# Oxygen-to-fluorine flux ratio at the floor of a deep trench

## 1. Model and statement

An SF₆–O₂ plasma supplies O and F atoms to a trench in silicon. The trench has vertical walls, a flat floor, width $w$ and depth $L$, and is unbounded along its length. Aspect ratio: $A=L/w$.

Lengths are in units of $w$. Depth $z$ runs from $0$ at the opening to $A$ at the floor; $x$ runs from $0$ to $1$ between the walls. A flux is the number of atoms per unit area and time that arrive at, or leave, a surface on one side. It is not a net flux.

**Premises**

- **P1. Molecular flow.** Atoms fly in straight lines between surfaces. No O or F is created inside the trench. The shape is fixed and the fluxes are steady.
- **P2. Opening.** Each species enters with a prescribed flux $\Gamma_0$, uniform over the opening. Directions follow the cosine law: probability $\cos\theta\,d\Omega/\pi$, with $\theta$ measured from the normal. An atom that leaves through the opening is lost.
- **P3. Inert walls.** A wall re-emits every atom at the point of impact, by the cosine law, independently of the atom's past.
- **P4. Reactive floor.** Each impact on the floor consumes the atom with a constant probability $S$, where $0<S\le 1$. The values are $S_\mathrm{O}$ for oxygen and $S_\mathrm{F}$ for fluorine.
- **P5. Lumped floor.** An atom that is not consumed is re-emitted by the cosine law from a point distributed uniformly over the floor, independently of its past.

**Definitions**

- $K$: the transmission probability, that is, the probability that an entering atom reaches the floor before it leaves through the opening. Neither mass nor speed enters the laws that fix a path, so O and F have the same $K$, a function of $A$.
- $\Gamma_f$: the flux arriving at the floor, averaged over its width, with repeated impacts counted.
- $\eta=\Gamma_f/\Gamma_0$: the relative floor flux of one species.
- $R$: the O/F ratio of the floor fluxes divided by the O/F ratio of the entering fluxes, so that $R=\eta_\mathrm{O}/\eta_\mathrm{F}$.

**Result.** Under P1–P5,

$$\eta=\frac{K}{K+S-KS},\tag{1}$$

$$R=\frac{K+S_\mathrm{F}-KS_\mathrm{F}}{K+S_\mathrm{O}-KS_\mathrm{O}},\qquad \lim_{K\to0}R=\frac{S_\mathrm{F}}{S_\mathrm{O}}.\tag{2}$$

## 2. Route 1: counting the floor impacts of one atom

Method: follow a single atom and find the mean number of times it strikes the floor.

**Step 1. Every passage ends.** At finite $A$, an atom leaving any wall point flies directly to the opening or the floor with a probability of at least some $p>0$. The probability of $m$ further wall impacts in succession is at most $(1-p)^m$, which tends to zero. The walls consume nothing. A passage therefore ends at the opening or at the floor with probability one.

**Step 2. The way back.** Reflect the trench in the plane $z=A/2$. Opening and floor change places, and the walls map onto themselves. By P2 and P5, atoms start from both ends with the same distribution of position and direction. An atom leaving the floor thus escapes with probability $K$. By Step 1 it returns to the floor with probability $1-K$.

**Step 3. From one impact to the next.** Another floor impact requires survival of the present one, probability $1-S$, followed by a return, probability $1-K$. By P5 the product is the same after every impact:

$$r=(1-S)(1-K),\qquad 1-r=K+S-KS.$$

**Step 4. Mean number of impacts.** Let $N$ be the number of floor impacts made by one entering atom. The first occurs with probability $K$, and each later one costs a factor $r$:

$$P(N\ge n)=Kr^{\,n-1},\qquad n=1,2,\dots$$

The mean of a non-negative integer variable is the sum of its tail probabilities. Since $0\le r<1$,

$$\langle N\rangle=\sum_{n=1}^{\infty}Kr^{\,n-1}=\frac{K}{1-r}=\frac{K}{K+S-KS}.$$

**Step 5. From impacts to flux.** Per unit trench length, atoms enter at the rate $\Gamma_0w$. In the steady state the floor is struck at the rate $\Gamma_0w\langle N\rangle$. The floor also has width $w$, so $\Gamma_f=\Gamma_0\langle N\rangle$. This is (1).

**Step 6. Sum over fates.** An atom that has reached the floor is eventually consumed there with probability

$$q=S\sum_{n=0}^{\infty}r^n=\frac{S}{K+S-KS}.\tag{3}$$

It eventually escapes with probability $(1-S)K/(1-r)$. Including the atoms that miss the floor altogether,

$$(1-K)+K\,\frac{S+(1-S)K}{1-r}=1,$$

so the three fates account for every entering atom.

**Step 7. Two species.** With constant reaction probabilities, the histories of O and F atoms are independent. Divide $\langle N\rangle$ for oxygen by $\langle N\rangle$ for fluorine. The common numerator $K$ cancels and leaves (2). As $K\to0$, each expression $K+S-KS$ tends to its $S$, which gives the limit.

## 3. Route 2: the steady flux field

Method: write the integral equation for the flux on the walls and solve it by superposition. No atom is followed beyond a single flight.

**Step 1. Cosine law in the cross-section.** Describe a direction by its angle $\psi$ out of the cross-sectional plane and by the angle $\varphi$ between its projection and the surface normal. Then $\cos\theta=\cos\psi\cos\varphi$ and $d\Omega=\cos\psi\,d\psi\,d\varphi$. Nothing varies along the trench, so integrate out $\psi$:

$$\frac{\cos\varphi\,d\varphi}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi=\tfrac12\cos\varphi\,d\varphi .$$

Take an emitting strip $ds'$ and a receiving strip $ds$, a distance $d$ apart in the cross-section. Their normals make angles $\varphi'$ and $\varphi$ with the joining line. The receiver subtends $d\varphi'=\cos\varphi\,ds/d$. Unit emitted flux therefore delivers the flux $\cos\varphi\cos\varphi'\,ds'/(2d)$.

**Step 2. Kernels.** For points on opposite walls with depth difference $u$, this gives the kernel $k$. For a wall point at distance $y$ from an end plane (opening or floor), and a point of that plane at distance $x$ from the wall, it gives the kernel $c$:

$$k(u)=\frac{1}{2(1+u^2)^{3/2}},\qquad c(x,y)=\frac{xy}{2(x^2+y^2)^{3/2}}.$$

An end plane emitting unit uniform flux delivers to the wall

$$f(y)=\int_0^1c(x,y)\,dx=\frac12\left(1-\frac{y}{\sqrt{1+y^2}}\right).$$

Between the two end planes the kernel is $A^2/\big(2[A^2+(x-x')^2]^{3/2}\big)$. Integration over the emitting plane gives the direct flux $t(x)$, with mean $T$ across the width:

$$t(x)=\frac12\left[\frac{x}{\sqrt{A^2+x^2}}+\frac{1-x}{\sqrt{A^2+(1-x)^2}}\right],\qquad T=\sqrt{1+A^2}-A.$$

Direct integration of $k$ and $f$ gives two closure relations:

$$f(z)+f(A-z)+\int_0^Ak(z-z')\,dz'=1,\qquad T+2\int_0^Af(z)\,dz=1.\tag{4}$$

**Step 3. Field equations.** Let $g(z)$ be the flux arriving at either wall; the two walls are equivalent. By P3 it is also the flux leaving the wall. Let $B$ be the flux leaving the floor, uniform by P5. Add the contributions of all surfaces in view:

$$g(z)=\Gamma_0f(z)+Bf(A-z)+\int_0^Ak(z-z')\,g(z')\,dz',\tag{5}$$

$$\Gamma_f=\Gamma_0T+2\int_0^Af(A-z)\,g(z)\,dz.\tag{6}$$

For the moment treat $\Gamma_0$ and $B$ as independent sources.

**Step 4. Uniqueness.** The function $f$ is positive and decreasing. By (4), the integral of $k$ over the wall is then at most $1-f(A)<1$ at every $z$. The right side of (5) is a contraction in the maximum norm. By the contraction mapping theorem, (5) has one bounded solution for each pair $(\Gamma_0,B)$, and this solution is linear in the pair.

**Step 5. Two basic solutions.**

- Sources $(1,1)$. By (4), $g=1$ solves (5), and (6) gives $\Gamma_f=1$.
- Sources $(1,0)$. Call the solution $g_1(z)$. The floor emits nothing, so every arrival there is a first arrival. Floor and opening have equal areas, so $\Gamma_f$ is the transmission probability:

$$K=T+2\int_0^Af(A-z)\,g_1(z)\,dz.\tag{7}$$

**Step 6. Superposition.** Write $(\Gamma_0,B)=B\,(1,1)+(\Gamma_0-B)\,(1,0)$. Then

$$g(z)=B+(\Gamma_0-B)\,g_1(z),\qquad \Gamma_f=B+(\Gamma_0-B)\,K.\tag{8}$$

**Step 7. Floor condition.** P4 fixes $B=(1-S)\Gamma_f$. Insert this in (8):

$$\Gamma_f\,\big[1-(1-S)(1-K)\big]=K\Gamma_0 .$$

The bracket equals $K+S-KS$, which gives (1). The kernels contain no property of the species, so $g_1$ and $K$ serve for both O and F. The quotient $\eta_\mathrm{O}/\eta_\mathrm{F}$ is (2), and setting $K\to0$ in it gives $S_\mathrm{F}/S_\mathrm{O}$.

## 4. What each route assumes

Both routes hold under P1–P5. They use these premises at different points.

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Molecular flow | Histories of atoms are independent | Equations are linear, with line-of-sight kernels |
| Cosine law | Both ends launch atoms with the same distribution | Fixes the kernels and the closure relations (4) |
| Inert walls | Escape and return probabilities add to one | A uniform flux solves (5) |
| Constant $S$ | Same survival factor at each impact | Linear floor condition |
| Lumped floor | Same $r$ after each impact | Floor emission is a single number $B$ |
| Geometry | Mirror symmetry about mid-depth; equal end areas | Explicit kernels of the long trench; equal end areas |
| Mathematical tool | Geometric series | Uniqueness and superposition |

Route 1 needs no kernel and takes $K$ as given. It obtains the return probability $1-K$ from a symmetry argument.

Route 2 makes no assumption about the return probability. It yields it: sources $(0,1)$ in (8) give $\Gamma_f=1-K$, in agreement with Step 2 of Route 1. It also supplies $K$ itself, through (7), and the flux along the walls.

## 5. Consequences

**$K$ falls with depth.** To reach a depth $A_2>A_1$, an atom must first cross the depth $A_1$. Up to that crossing its history is the same in a trench of either depth. A nonzero fraction of the atoms that cross then turn back and escape. Hence $K(A_2)<K(A_1)$.

**Direction of the drift.** At $A=0$, $K=1$ and $R=1$. From (2),

$$\frac{dR}{dK}=\frac{S_\mathrm{O}-S_\mathrm{F}}{(K+S_\mathrm{O}-KS_\mathrm{O})^2}.$$

So $R$ rises with depth if $S_\mathrm{O}<S_\mathrm{F}$, falls if $S_\mathrm{O}>S_\mathrm{F}$, and stays at one if the two are equal. At fixed entering fluxes, any measure of passivation that is an increasing function of the local O/F flux ratio gains with depth when $S_\mathrm{O}<S_\mathrm{F}$.

**Both fluxes fall.** Equation (1) reads $1/\eta=1+S\,(1/K-1)$. Each floor flux decreases with depth, and the species with the larger $S$ is the more depleted. A rise of $R$ means that fluorine is depleted more than oxygen.

**Approach to the limit.** Combining (1) and (2),

$$R=\eta_\mathrm{O}+(1-\eta_\mathrm{O})\,\frac{S_\mathrm{F}}{S_\mathrm{O}}.\tag{9}$$

Thus $R$ lies between $1$ and $S_\mathrm{F}/S_\mathrm{O}$, and it has covered the fraction $1-\eta_\mathrm{O}$ of that interval. The halfway point is at $K=S_\mathrm{O}/(1+S_\mathrm{O})$. The limit is approached when $K\ll S_\mathrm{O}$.

**Consumed atoms.** The floor consumes the flux $S\Gamma_f=Kq\,\Gamma_0$. By (3), $q\to1$ as $K\to0$. In that limit O and F are consumed in the ratio in which they enter, whatever their reaction probabilities.

**Sidewalls.** From (1) and (3), $B=(1-q)\Gamma_0$. Equation (8) becomes $g/\Gamma_0=1-q\,(1-g_1)$. The O/F ratio on the wall, relative to the entering ratio, is

$$R_w(z)=\frac{1-q_\mathrm{O}\,[1-g_1(z)]}{1-q_\mathrm{F}\,[1-g_1(z)]}.\tag{10}$$

Both $1-g_1(z)$ and $g_1(A-z)$ solve (5) with sources $(0,1)$, so they are equal. Positive sources and a positive kernel make both positive. Hence $0<g_1<1$ and $g_1(A/2)=1/2$.

Also $dq/dS=K/(K+S-KS)^2>0$. For $S_\mathrm{O}<S_\mathrm{F}$ it follows that $R_w>1$ over the whole wall. At mid-depth, $R_w=(2-q_\mathrm{O})/(2-q_\mathrm{F})$.

## 6. A long 10:1 trench

Take the assumed model parameters $S_\mathrm{O}$ = 0.1 and $S_\mathrm{F}$ = 0.5. The flux ratios below belong to this model.

**Computing $K$.** Divide each wall into $M$ strips of height $h=A/M$, numbered $i=0,\dots,M-1$, and take $g_1$ constant on each. With $s(u)=\sqrt{1+u^2}$ one has $k=s''/2$ and $f=(1-s')/2$. Averaging (5) over strip $i$, with sources $(1,0)$, gives

$$g_{1,i}=f_i+\sum_jk_{i-j}\,g_{1,j},$$

$$f_i=\frac12\left[1-\frac{s(ih+h)-s(ih)}{h}\right],\qquad k_m=\frac{s(mh+h)-2s(mh)+s(mh-h)}{2h}.$$

Equation (7) becomes $K=T+2h\sum_if_{M-1-i}\,g_{1,i}$. With $h=1/8$, the trench passes through these values as it deepens:

| $A$ | $K$ | $\eta_\mathrm{O}$ | $\eta_\mathrm{F}$ | $R$ |
|---|---|---|---|---|
| 1 | 0.685 | 0.956 | 0.813 | 1.18 |
| 2 | 0.542 | 0.922 | 0.703 | 1.31 |
| 5 | 0.357 | 0.847 | 0.526 | 1.61 |
| 10 | 0.241 | 0.760 | 0.388 | 1.96 |

At $A$ = 10, doubling the strip height changes $K$ by 0.22%.

**The finished trench.** The O/F ratio at the floor is 1.96 times the entering ratio, against a limit $S_\mathrm{F}/S_\mathrm{O}$ = 5.0. By (9) the drift has covered 24% of its range; the halfway point would need $K$ = 0.091. On the wall at mid-depth, (10) gives $R_w$ = 1.41.

Compared with the limit $S_\mathrm{F}/S_\mathrm{O}$, the ratio $R$ is still small in all four trenches of the table, which the figure marks on the curve (2) of $R$ against $K$ for $S_\mathrm{O}$ = 0.1 and $S_\mathrm{F}$ = 0.5. Depth increases to the left, and even the trench with $A$ = 10 stops short of the halfway point at $K$ = 0.091. The curve levels off toward the limit only when $K\ll S_\mathrm{O}$.

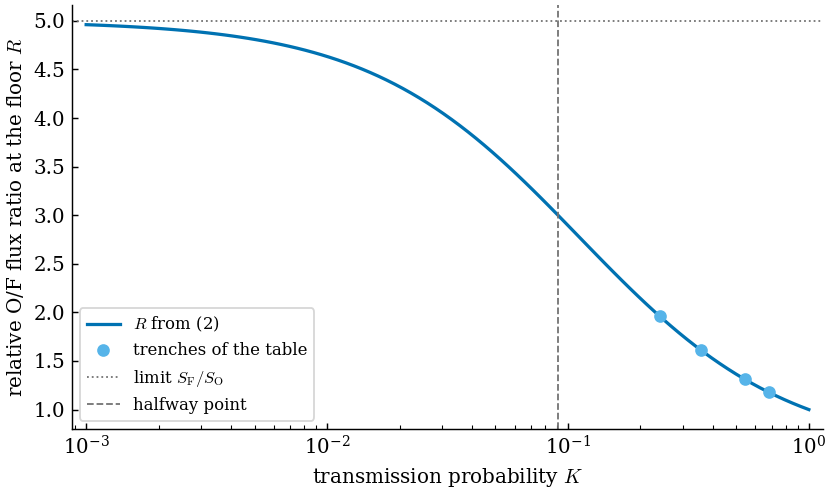

**Effect of the lumped floor.** Replace P5 by cosine re-emission at the point of impact. The floor flux then depends on $x$, and (5) and (6) become

$$g(z)=\Gamma_0f(z)+(1-S)\int_0^1c(x,A-z)\,\Gamma_f(x)\,dx+\int_0^Ak(z-z')\,g(z')\,dz',$$

$$\Gamma_f(x)=\Gamma_0t(x)+\int_0^A\big[c(x,A-z)+c(1-x,A-z)\big]\,g(z)\,dz .$$

Average these over wall strips of height $1/4$ and floor strips of width $1/10$, and solve for each species at $A$ = 10. The width-averaged floor fluxes give $R$ = 1.957. Equation (2), with $K$ from the same wall strips, gives 1.957. For this trench and these reaction probabilities, P5 changes $R$ by less than one per cent.